Appendix: Diffusivities from the limiting-reagent kink in TiO₂ growth

Problem

A TiO₂ film grows by TiCl₄ + 2 H₂O → TiO₂ + 4 HCl on the wall of a channel carrying nitrogen at 600 K and 100 kPa. The TiCl₄ feed concentration is C_A = 1.0 × 10¹⁵ cm⁻³, and the water concentration C_B is varied through the feed ratio ρ = C_B/C_A. The growth rate G is read at x = 1 cm downstream of the start of the reacting wall, where the wall shear rate is γ = 1000 s⁻¹. The conditions and the following readings are made for this exercise, with the readings rounded as data are.

ρ | G (nm/s)
0.2 | 0.166
0.4 | 0.314
0.6 | 0.482
1.5 | 0.742
2.0 | 0.757
3.0 | 0.748

Each reading has an independent error of zero mean and standard deviation σ = 0.008 nm/s. The film is assigned an assumed density n = 3.0 × 10²² TiO₂ formula units per cm³. Find the diffusivities D_A of TiCl₄ and D_B of H₂O in the carrier gas, their ratio, and the standard errors.

Transport model

The gas is isothermal, and the reagents make up at most 0.033 % of the feed. The model takes constant diffusivities, no gas-phase reaction, no thermal diffusion and no flow through the wall. Across the concentration layers the velocity is u = γy, with γ constant along the wall and y the distance from it. Diffusion along the flow is left out. Each concentration C then obeys

γy ∂C/∂x = D ∂²C/∂y².

For feed concentration C₀ and zero concentration at the wall, the solution is

C = C₀ F(η), F(η) = ∫₀^η exp(−s³) ds / Γ(4/3), η = y[γ/(9Dx)]^(1/3).

The flux to the wall is D ∂C/∂y at y = 0, which equals hC₀ with

h = D^(2/3) [γ/(9x)]^(1/3) / Γ(4/3).

Since the equation is linear, a uniform wall concentration C_s changes the flux to h(C₀ − C_s).

Origin of the kink

Let a and b be the wall concentrations of TiCl₄ and water, and J the TiCl₄ flux. Stoichiometry requires

J = h_A(C_A − a) = h_B(C_B − b)/2.

An instantaneous irreversible surface reaction leaves no coexisting reagents at the wall, so ab = 0 with a, b ≥ 0. Hence J cannot exceed h_A C_A or h_B C_B/2, and it equals one of them:

J = min(h_A C_A, h_B C_B/2).

Both coefficients vary as x^(−1/3), so the wall concentration of the reagent in excess is uniform, as the flux law requires.

With G = J/n, the growth rate is G = mρ on the water-limited branch and G = P on the TiCl₄-limited plateau, where

m = h_B C_A/(2n), P = h_A C_A/n.

The branches meet at ρ = K, where

K = P/m = 2(h_A/h_B) = 2(D_A/D_B)^(2/3).

Inversion

Assign the first three readings to the rising branch and the last three to the plateau. Least squares gives

m = ΣρᵢGᵢ/Σρᵢ² = 0.800 nm/s,
P = (G₄ + G₅ + G₆)/3 = 0.749 nm/s,

with the sums for m over the first three readings. The kink is at K = 0.936, between the third and fourth feed ratios, so the assignment is consistent. The sum of squared residuals divided by σ² is 2.97; its expectation for six readings and two fitted parameters is 4.

The growth rate G is plotted against the feed ratio ρ at x = 1 cm, with C_A = 1.0 × 10¹⁵ cm⁻³ and γ = 1000 s⁻¹ held fixed; the points are the readings and the line is the pair of fitted branches. The readings follow the rising branch up to ρ = 0.6 and lie on the plateau from ρ = 1.5 onward. The branches meet at K = 0.936, well below the stoichiometric feed ratio of 2.

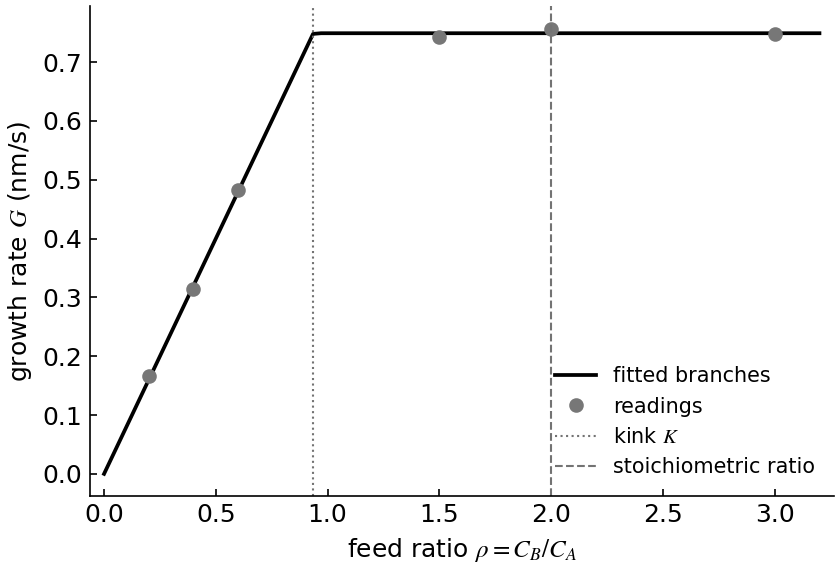

The transfer coefficients follow as

h_A = nP/C_A = 2.25 cm/s,
h_B = 2(n/C_A)m = 4.80 cm/s.

Inverting the expression for h gives

D = [Γ(4/3) h]^(3/2) (9x/γ)^(1/2).

Propagation of errors

P and m come from separate readings, so their errors are independent. Their relative standard errors are

u_P = σ/(√3 P) = 0.62 %,
u_m = σ/(m√Σρᵢ²) = 1.3 %.

To first order, K = P/m gives u_K = (u_P² + u_m²)^(1/2) = 1.5 %. The ratio D_A/D_B = (K/2)^(3/2) multiplies this by 3/2:

u(D_A/D_B) = (3/2)(u_P² + u_m²)^(1/2) = 2.2 %.

Likewise, D_A ∝ P^(3/2) and D_B ∝ m^(3/2) have relative errors 3u_P/2 and 3u_m/2. The rising branch supplies 82 % of the variance of K.

Errors shared by all readings act differently. A common scale factor in G, or an error in n, cancels from D_A/D_B but enters each diffusivity with exponent 3/2. A common scale factor in ρ multiplies K and therefore enters D_A/D_B with exponent 3/2.

Answer

D_A = 0.270 ± 0.0025 cm²/s
D_B = 0.842 ± 0.017 cm²/s
D_A/D_B = 0.320 ± 0.0071

The quoted errors are one standard deviation and contain the reading errors alone. The two diffusivities are conditional on the assumed n; their ratio is independent of n, γ and x. Because D_A < D_B, the kink lies below the stoichiometric feed ratio of 2.